Stoner–Wohlfarth astroid of an elliptical bit

STATEMENT

A uniformly magnetised element with in-plane magnetisation has a uniaxial anisotropy constant K > 0 and saturation magnetisation Ms. The easy axis is x, and y is the in-plane hard axis. Let

HK = K/(½ μ0 Ms),  hx = Hx/HK,  hy = Hy/HK.

(a) The element has two energy minima if |hx|^(2/3) + |hy|^(2/3) < 1, and one if this sum is 1 or more. The boundary

|hx|^(2/3) + |hy|^(2/3) = 1

is the astroid.

(b) If hx ≠ 0, one of the two minima inside the astroid is metastable. Its magnetisation component along x is opposite to hx, and it is the minimum that disappears at the boundary. If hx = 0, the two minima have equal energy and merge at |hy| = 1.

(c) Let the magnetisation start along +x, and let a field of growing magnitude H make the angle ψ with the −x direction, 0 ≤ ψ < π/2. The magnetisation switches at

Hsw(ψ) = HK [cos^(2/3)ψ + sin^(2/3)ψ]^(−3/2).

The smallest switching field is HK/2, at ψ = π/4 (45° to the easy axis).

PREMISES AND CONVENTIONS

1. The magnetisation is uniform, has fixed magnitude Ms and lies in the film plane at the angle φ from +x.
2. The anisotropy energy density is K sin²φ. The applied field H, in A/m, is uniform and in the plane.
3. The field changes slowly. The magnetisation follows its energy minimum while that minimum exists, and otherwise relaxes by damping to a remaining one. Thermal activation is left out.

PROOF

Step 1. Reduced energy.
The energy density is the sum of anisotropy and Zeeman terms:

E = K sin²φ − μ0 Ms (Hx cos φ + Hy sin φ).

Division by μ0 Ms HK gives

e(φ) = ½ sin²φ − hx cos φ − hy sin φ.

Replacing φ by π − φ has the same effect as reversing hx, and replacing φ by −φ has the same effect as reversing hy. It is therefore sufficient to treat hx = −a and hy = b with a, b ≥ 0:

e(φ) = ½ sin²φ + a cos φ − b sin φ.

Step 2. Stationary states for a, b > 0.
The derivative is

e′(φ) = sin φ cos φ − a sin φ − b cos φ.

At φ = 0 and φ = π it equals −b and +b; at φ = π/2 and φ = 3π/2 it equals −a and +a. None of these angles is stationary. Elsewhere sin φ cos φ can be factored out:

e′(φ) = sin φ cos φ [1 − G(φ)],  G(φ) = b/sin φ + a/cos φ.

The stationary states are thus the roots of G = 1. A minimum is a root where e′ changes from negative to positive as φ increases. The derivative of G is

G′(φ) = −b cos φ/sin²φ + a sin φ/cos²φ.

The four quadrants are now taken in turn.

First quadrant, 0 < φ < π/2. G tends to +∞ at both ends. The sign of G′ is that of a sin³φ − b cos³φ, so G falls up to the angle φ* and rises beyond it, where

tan³φ* = b/a.

If G(φ*) < 1, there are two roots. Since sin φ cos φ > 0, e′ is negative before the first root, positive between the roots and negative after the second. The first root, φ1 < φ*, is a minimum and the second is a maximum. If G(φ*) = 1, the two roots coincide and e′ is negative on both sides, so no minimum is left. If G(φ*) > 1, there is no root.

Second quadrant, π/2 < φ < π. Here cos φ < 0 and sin φ > 0, so G′ > 0, and G rises from −∞ to +∞. There is one root. Since sin φ cos φ < 0, e′ changes there from negative to positive, and the root φ2 is a minimum.

Third quadrant, π < φ < 3π/2. Both terms of G are negative, so there is no root.

Fourth quadrant, 3π/2 < φ < 2π. Here G′ < 0, and G falls from +∞ to −∞. At the single root e′ changes from positive to negative, which makes it a maximum.

The minimum φ2 therefore exists for every a, b > 0, while φ1 exists if and only if G(φ*) < 1.

Step 3. The boundary.
Because tan³φ* = b/a, there is a number ρ > 0 such that

a = ρ cos³φ*,  b = ρ sin³φ*.

Inserting these in G gives

G(φ*) = ρ sin²φ* + ρ cos²φ* = ρ.

Raising both components to the power 2/3 and adding gives

a^(2/3) + b^(2/3) = ρ^(2/3) (cos²φ* + sin²φ*) = ρ^(2/3).

Hence G(φ*) = [a^(2/3) + b^(2/3)]^(3/2). The condition G(φ*) < 1 is the condition a^(2/3) + b^(2/3) < 1, which proves (a) for fields off the axes.

Step 4. Which minimum is metastable.
For φ1 in the first quadrant,

e(π − φ1) − e(φ1) = −2a cos φ1 < 0.

The angle π − φ1 lies in the second quadrant. There e falls up to φ2 and rises after it, so e(φ2) ≤ e(π − φ1) < e(φ1). The minimum φ1 is metastable. Its x component, cos φ1 > 0, is opposite to hx = −a, as stated in (b).

Step 5. Fields on the axes.
For b = 0 and a > 0, e′ = sin φ (cos φ − a). The state φ = π is a minimum for every a > 0. The state φ = 0 is a minimum for a < 1; for a ≥ 1, e′ changes there from positive to negative and the state is a maximum. Since e(0) = a and e(π) = −a, the state φ = 0 is the metastable one. It is lost at a = 1. The other zeros, at cos φ = a < 1, are maxima.

For a = 0 and b > 0, e′ = cos φ (sin φ − b). If b < 1, the minima are the two angles with sin φ = b. They have equal energy because e depends on sin φ alone. They merge at φ = π/2 when b = 1, and for b ≥ 1 this angle is the one minimum.

For a = b = 0, the minima are φ = 0 and φ = π. This completes (a) and (b).

Step 6. Switching field.
Put a = h cos ψ and b = h sin ψ, with h = H/HK. For 0 < ψ < π/2, G(φ) = h g(φ), where

g(φ) = sin ψ/sin φ + cos ψ/cos φ.

The angle φ* depends on b/a = tan ψ and stays fixed as h grows. On (0, φ*) g falls from +∞, and φ1 is given by g(φ1) = 1/h. Thus φ1 starts from 0 at zero field and moves continuously to φ*, where the minimum is lost. The magnetisation that starts along +x follows this path. At its end the astroid condition reads

h^(2/3) [cos^(2/3)ψ + sin^(2/3)ψ] = 1.

Solving for h gives the formula in (c). For ψ = 0 it gives h = 1, in agreement with Step 5.

To find the smallest value, set p = cos²ψ and S(p) = p^(1/3) + (1 − p)^(1/3), so that Hsw = HK S^(−3/2). Then

S′(p) = ⅓ [p^(−2/3) − (1 − p)^(−2/3)],

which is positive for p < ½ and negative for p > ½. S is therefore largest at p = ½, and the switching field is smallest at ψ = π/4. There a = b, hence φ* = π/4, and the boundary ρ = 1 of Step 3 gives a = cos³(π/4). Since a = h cos(π/4), it follows that h = cos²(π/4) = ½, and the smallest switching field is HK/2. This proves (c).

Step 7. State after switching.
Beyond the boundary φ2 is the one minimum, and the magnetisation relaxes to it. If the field is then reduced at fixed ψ, φ2 obeys g(φ2) = 1/h. On (π/2, π) g rises from −∞ to +∞, so φ2 tends to π as h tends to 0. The element remains magnetised along −x.

NUMERICAL ILLUSTRATION: A FIELD-WRITTEN BIT

A model elliptical bit of permalloy type has its long axis along x. Its anisotropy is taken to come from shape alone. For uniform magnetisation, with volume-averaged demagnetising factors Nx and Ny, the magnetostatic energy density is

½ μ0 Ms² (Nx cos²φ + Ny sin²φ) = ½ μ0 Ms² Nx + ½ μ0 Ms² (Ny − Nx) sin²φ.

Comparison with K sin²φ gives K = ½ μ0 Ms² (Ny − Nx), and hence HK = (Ny − Nx) Ms.

The assumed parameters are Ms = 8 × 10⁵ A/m and Ny − Nx = 0.02. They give K = 8040 J/m³ and HK = 16000 A/m.

The bit is initially magnetised along +x. One write line supplies Hx = −6000 A/m and the other supplies Hy = +6000 A/m. Each reduced component has the magnitude 0.375.

• Both lines on: the astroid sum |hx|^(2/3) + |hy|^(2/3) is 1.04, which is above 1. With the two fields raised together in equal proportion, the bit switches when each reaches (HK/2) cos(π/4) = 5660 A/m. At full field the magnetisation settles at φ = 164°, and it goes to −x when both fields are reduced together.

• One line on: the astroid sum is 0.520, which is below 1. Under the x field alone the magnetisation stays at φ = 0. Under the y field alone it turns to φ = arcsin(0.375) = 22.0° and returns to +x when the field is removed.

In this model the crossed pair of fields writes the selected bit, while a bit exposed to either field alone keeps its state.

The plot below shows one quadrant of the astroid in the magnitudes of the reduced fields, with the write fields marked for HK = 16000 A/m; the other quadrants are its mirror images. The point for both lines on lies just outside the boundary, where only one minimum is left. The two points for a single line lie on the axes, well inside it.

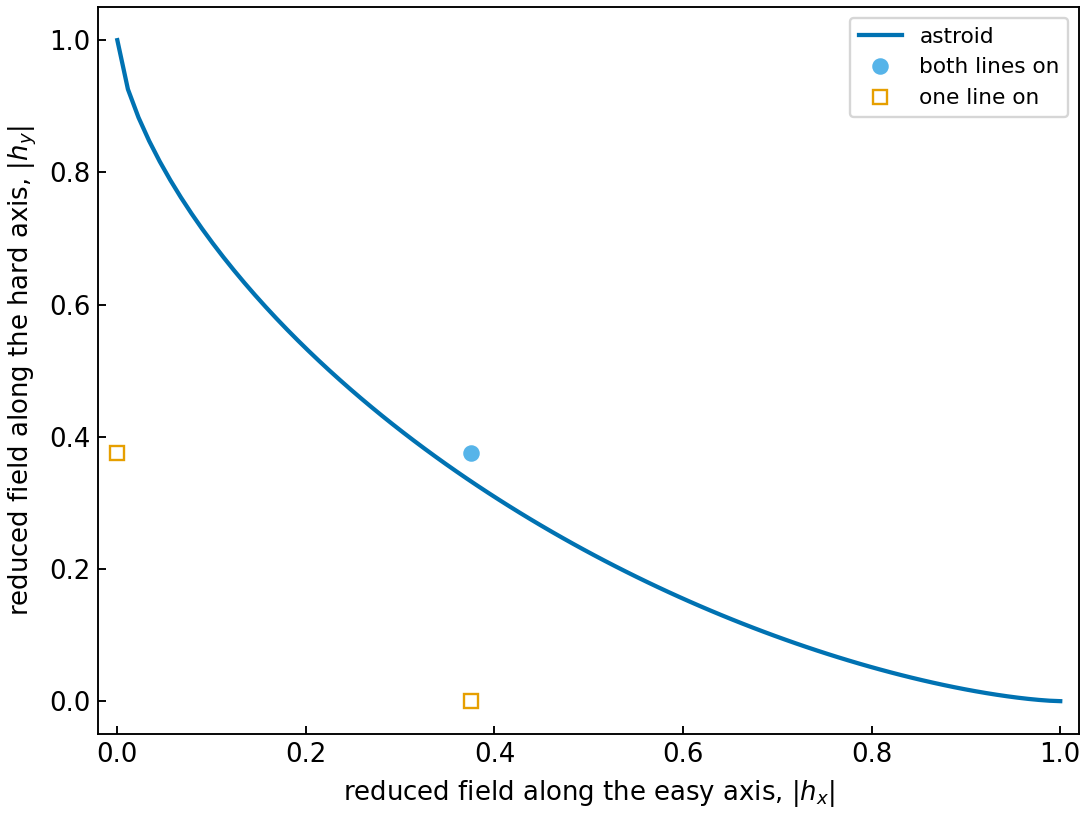

